\section*{Reading a field-free switching threshold from ring-down data}

A trilayer consists of an in-plane magnetised CoFeB layer, a Ti spacer and a perpendicular CoFeB free layer. The film normal is $z$ and the current density $J$ flows along $x$. The interface beside the in-plane layer sends spins polarised along $z$ into the free layer. You will find the threshold for reversing the free layer without an applied field, from data taken below that threshold.

\subsection*{Step 1. When are $z$ spins allowed?}

Write the $z$ polarisation as $\sigma_z=\kappa J$. Spin polarisation is an axial vector: a mirror keeps its component along the mirror's normal and reverses the other two.

\textbf{Stop and predict.} Which symmetries of the spin source force $\kappa=0$?

\begin{itemize}
\item The $xz$ mirror, which contains the current and the film normal, keeps $J$ and reverses $\sigma_z$. It forces $\kappa=0$.
\item The twofold $z$ axis reverses $J$ and keeps $\sigma_z$. It forces $\kappa=0$.
\item The $yz$ mirror, perpendicular to the current, reverses both. It allows $\kappa\neq0$.
\end{itemize}

So the first two symmetries must both be broken. Let the stack have them apart from its in-plane magnetisation, whose direction is $\mathbf n=(\cos\varphi,\sin\varphi,0)$. The $xz$ mirror takes $n_x$ to $-n_x$ and keeps $n_y$, so $\kappa$ is odd in $n_x$. To first order in $\mathbf n$, the spin efficiency is therefore
\begin{equation}
\theta_z(\varphi)=\theta_z\cos\varphi ,
\end{equation}
where $\theta_z$ without an argument is the value at $\varphi=0$.

\subsection*{Step 2. The equation of motion}

Treat the free layer as a single unit vector $\mathbf m$ with damping $\alpha$, anisotropy field $B_k=\mu_0H_k$ and areal moment $\Sigma=M_st_F$. Its effective field is $B_km_z\hat{\mathbf z}$. The absorbed spins have their magnetic moments along $+z$ for $J>0$, and no other current-induced torque acts. With $\gamma=g\mu_B/\hbar>0$ and $e>0$,
\begin{equation}
\dot{\mathbf m}=-\gamma B_km_z\,\mathbf m\times\hat{\mathbf z}
+\alpha\,\mathbf m\times\dot{\mathbf m}
+\gamma b\,\mathbf m\times(\hat{\mathbf z}\times\mathbf m),
\qquad b=\frac{\hbar\theta_zJ}{2e\Sigma}.
\end{equation}
The expression for $b$ equates the absorbed angular momentum per area and time, $\hbar\theta_zJ/2e$, to a change of the layer's $\Sigma/\gamma$. Solving for $\dot{\mathbf m}$ and taking the $z$ component gives
\begin{equation}
\dot m_z=\frac{\gamma(1-m_z^2)}{1+\alpha^2}\,(\alpha B_km_z+b).
\end{equation}

\textbf{Stop and predict.} The layer starts close to $-z$. What must $b$ exceed?

At $m_z=-1$ the bracket is $b-\alpha B_k$. If this is positive, the bracket is positive for every larger $m_z$ too, so any small initial deviation from $-z$ grows until the layer points along $+z$. The threshold is
\begin{equation}
J_c=\frac{2e}{\hbar}\,\frac{\alpha\,\Sigma B_k}{\theta_z}.
\label{eq:jc}
\end{equation}

\subsection*{Step 3. What a ring-down shows}

Below threshold, a small precession about $-z$ decays as $e^{-\lambda t}$. Linearising about $-z$ gives its decay rate, and its angular frequency at $J=0$:
\begin{equation}
\lambda=\frac{\gamma(\alpha B_k-b)}{1+\alpha^2},\qquad
\omega_0=\frac{\gamma B_k}{1+\alpha^2}.
\end{equation}

The following data were made for this exercise and rounded as readings are. Errors are independent standard deviations. The current density and $g$ are taken as free of error.

\begin{center}
\begin{tabular}{ll}
Frequency at $J=0$ & $f=5.60\pm0.05$ GHz\\
Areal moment & $\Sigma=1.00\pm0.03$ mA\\
Current density & $J_0=100$ mA/$\mu$m$^2$\\
Decay rate at $+J_0$, $\varphi=0$ & $\lambda_+=0.25\pm0.01$ ns$^{-1}$\\
Decay rate at $-J_0$, $\varphi=0$ & $\lambda_-=0.59\pm0.01$ ns$^{-1}$\\
Decay rates at $\pm J_0$, $\varphi=\pi/2$ & $0.42$ and $0.43$, each $\pm0.01$ ns$^{-1}$
\end{tabular}
\end{center}

\textbf{Stop and predict.} Which combination of $\lambda_+$ and $\lambda_-$ isolates the damping, and which the spin torque?

Since $b$ changes sign with $J$, use the mean and the half-difference:
\begin{equation}
\Lambda=\frac{\lambda_-+\lambda_+}{2}=\alpha\omega_0,\qquad
D=\frac{\lambda_--\lambda_+}{2}=\frac{\gamma\, b(J_0)}{1+\alpha^2}.
\end{equation}
Here $\Lambda=0.420$ ns$^{-1}$ and $D=0.170$ ns$^{-1}$. At $\varphi=\pi/2$ the half-difference is smaller than its standard error, consistent with the symmetry result $\theta_z(\pi/2)=0$.

\subsection*{Step 4. Invert}

With $\omega_0=2\pi f$,
\begin{equation}
\alpha=\frac{\Lambda}{\omega_0},\qquad
B_k=\frac{(1+\alpha^2)\,\omega_0}{\gamma},\qquad
\theta_z=\frac{2e\Sigma}{\hbar J_0}\,\frac{(1+\alpha^2)D}{\gamma}.
\end{equation}
Put these into equation \eqref{eq:jc}. The factors $\Sigma$, $\gamma$ and $\omega_0$ cancel:
\begin{equation}
J_c=J_0\,\frac{\Lambda}{D}=J_0\,\frac{\lambda_-+\lambda_+}{\lambda_--\lambda_+}.
\label{eq:ratio}
\end{equation}
This extrapolation takes $b$ as proportional to $J$, and $\alpha$, $B_k$ and $\Sigma$ as independent of $J$.

The current density $J$ is varied in the plot of the decay rate $\lambda$, with $\varphi=0$ and with $\alpha$, $B_k$ and $\Sigma$ held fixed. The straight line through the two readings at $\pm J_0$ falls to zero at $J_c$, well beyond the measured currents. Past that point $\lambda$ is negative, so a small precession about $-z$ grows instead of decaying.

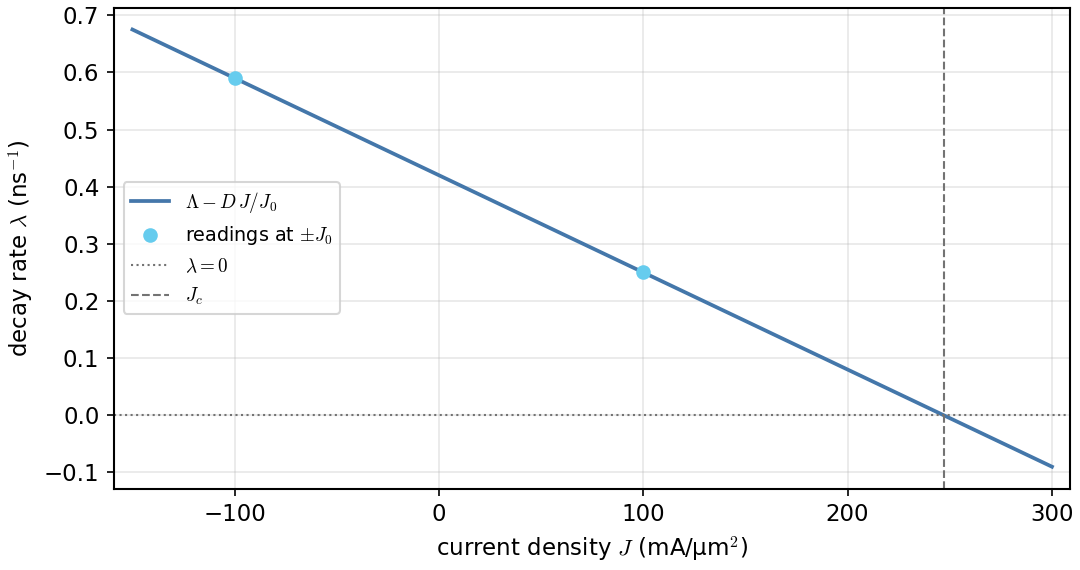

\subsection*{Step 5. Carry the errors through}

Let each decay rate have standard error $s$. The mean and half-difference each have standard error $s/\sqrt2$, and their covariance is $(s^2-s^2)/4=0$. To first order, with $q=2\alpha^2/(1+\alpha^2)$, the relative changes are
\begin{align}
\frac{\delta\alpha}{\alpha}&=\frac{\delta\Lambda}{\Lambda}-\frac{\delta f}{f},\\
\frac{\delta B_k}{B_k}&=(1-q)\frac{\delta f}{f}+q\frac{\delta\Lambda}{\Lambda},\\
\frac{\delta\theta_z}{\theta_z}&=\frac{\delta\Sigma}{\Sigma}+\frac{\delta D}{D}+q\left(\frac{\delta\Lambda}{\Lambda}-\frac{\delta f}{f}\right).
\end{align}
The terms on each right-hand side come from independent errors, so their squares add. With an assumed $g=2$, the inferred parameters are
\begin{align}
\alpha&=0.0119\pm0.0002,\\
B_k&=200.1\pm1.8\ \text{mT},\\
\theta_z&=0.0294\pm0.0015.
\end{align}

\textbf{Stop and predict.} May you now combine these three errors and that of $\Sigma$ as if independent, to get the error of $J_c$?

No, because they share data. Equation \eqref{eq:ratio} shows what survives:
\begin{equation}
\left(\frac{\delta J_c}{J_c}\right)_{\rm rms}
=\frac{s}{\sqrt2}\sqrt{\frac1{\Lambda^2}+\frac1{D^2}} .
\end{equation}
This gives 4.5\%, whereas treating the errors as independent would give 6.3\%. The half-difference contributes more than the mean. The threshold is
\begin{equation}
J_c=247\pm11\ \text{mA}/\mu\text{m}^2 .
\end{equation}

\textbf{Stop and predict.} What happens to $J_c$ if the in-plane magnetisation is turned to $\varphi=\pi/3$?

The efficiency is halved, so the threshold doubles to $494$ mA/$\mu$m$^2$.

\subsection*{Step 6. Compare with in-plane spins}

Now let a different source supply the same free layer with purely $y$-polarised spins of efficiency $\theta_y>0$, so that $b_y=\hbar\theta_yJ/2e\Sigma$. Setting $\dot{\mathbf m}=0$ shows that a stationary state with $m_z\neq0$ has $m_y=0$. Writing $\mathbf m=(\sin\beta,0,\cos\beta)$, the torque balance is
\begin{equation}
b_y+B_k\sin\beta\cos\beta=0 .
\end{equation}
Since $|\sin\beta\cos\beta|\le1/2$, these states vanish once $b_y>B_k/2$. A half-turn about $y$ leaves this equation of motion unchanged but reverses $m_z$, so $y$ spins alone do not select a final sign of $m_z$.

The two thresholds have the ratio
\begin{equation}
\frac{J_c^{(z)}}{J_c^{(y)}}=\frac{2\alpha\,\theta_y}{\theta_z},
\end{equation}
so $z$ spins have the lower threshold when $\theta_z/\theta_y>2\alpha$.

\textbf{Stop and predict.} How large must $\theta_y$ be for the $y$ source to win?

It must exceed
\begin{equation}
\frac{\theta_z}{2\alpha}=1.23\pm0.07.
\end{equation}
The error follows from subtracting $\delta\alpha/\alpha$ from $\delta\theta_z/\theta_z$ before squaring, which keeps their shared data in the account.